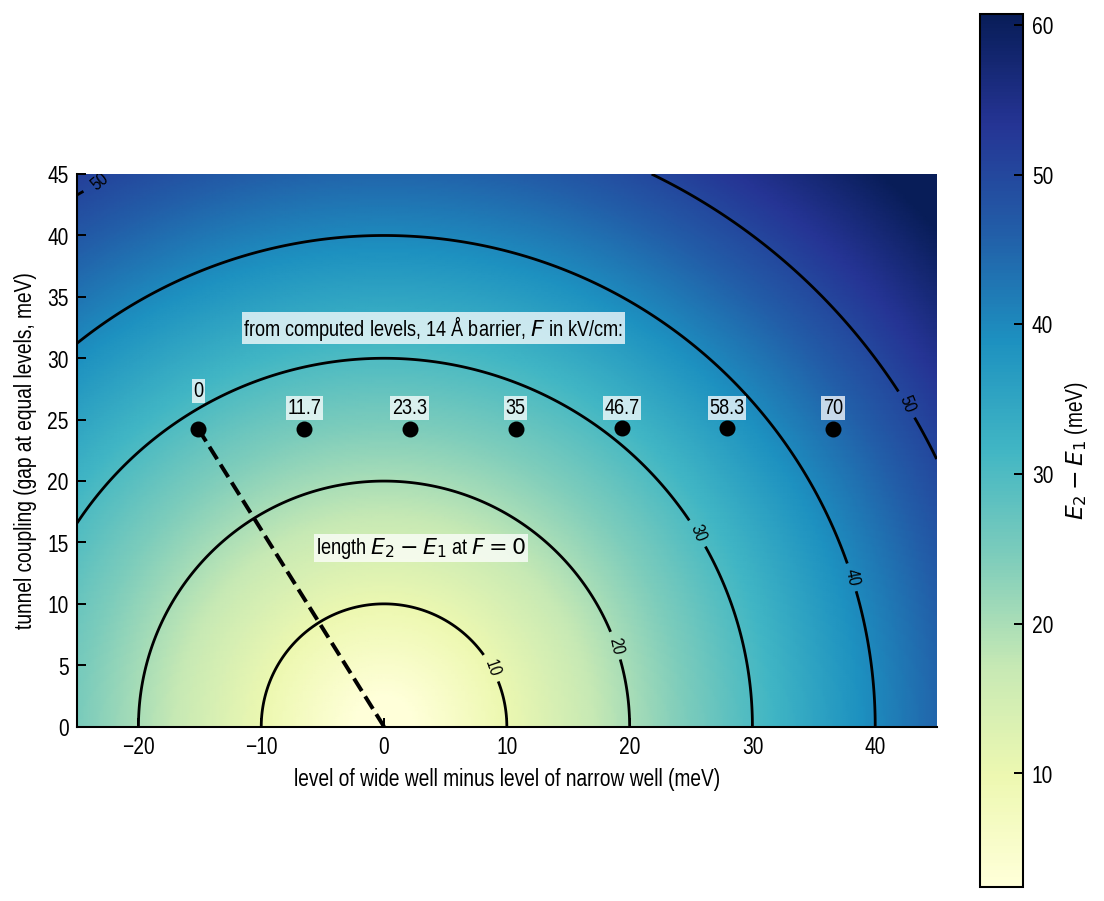

**Dashed line.** Its length is the gap $E_2-E_1$ between the two lowest electron levels of a double quantum well (56 Å and 70 Å wells) at zero field. Its horizontal leg is the level offset $\Delta$, its vertical leg the tunnel coupling $c$. For two coupled levels they add as perpendicular sides:

$$E_2-E_1=\sqrt{\Delta^2+c^2}$$

**Height of the dots.** Each dot's distance from the origin is a gap from a finite-difference, effective-mass calculation. Its horizontal position assumes that $\Delta$ is linear in the field $F$. The dots at 0, 35 and 70 kV/cm were used to fix that line and share one height by construction. The other four were free to leave the row. Lay a ruler along it: one linear $\Delta$ and one constant $c$ reproduce all seven gaps closely. Equivalently, the squared gap is very nearly quadratic in $F$.

**Spacing of the dots.** From first to last, $\Delta$ changes by about 52 meV over 70 kV/cm, or 0.74 meV per kV/cm. Dividing by the electron charge gives a length of 74 Å. The fit was never given the distance between the well centres, yet that is 77 Å, about what a field tilting one well against the other requires.

**Directly above $\Delta=0$.** Here the row comes closest to the origin, so the gap is smallest and equals $c$ alone. Estimate the field from the nearest dot and the spacing above.

**Where the row meets the 40 meV arc.** Suppose you need a 40 meV transition. With $c\approx24$ meV,

$$\Delta=\pm\sqrt{40^2-24^2}\ \text{meV}=\pm32\ \text{meV}$$

The positive solution lies between the last two dots; interpolate to get the field. The negative one lies beyond the left edge, 17 meV past the zero-field dot. It needs a reversed field of about $17/0.74\approx23$ kV/cm, provided the row stays level out there. The two solutions have equal gaps, but the lower state sits mainly in the narrow well in the first and in the wide well in the second.

Timing: a run of the calculation behind this took 0.08 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
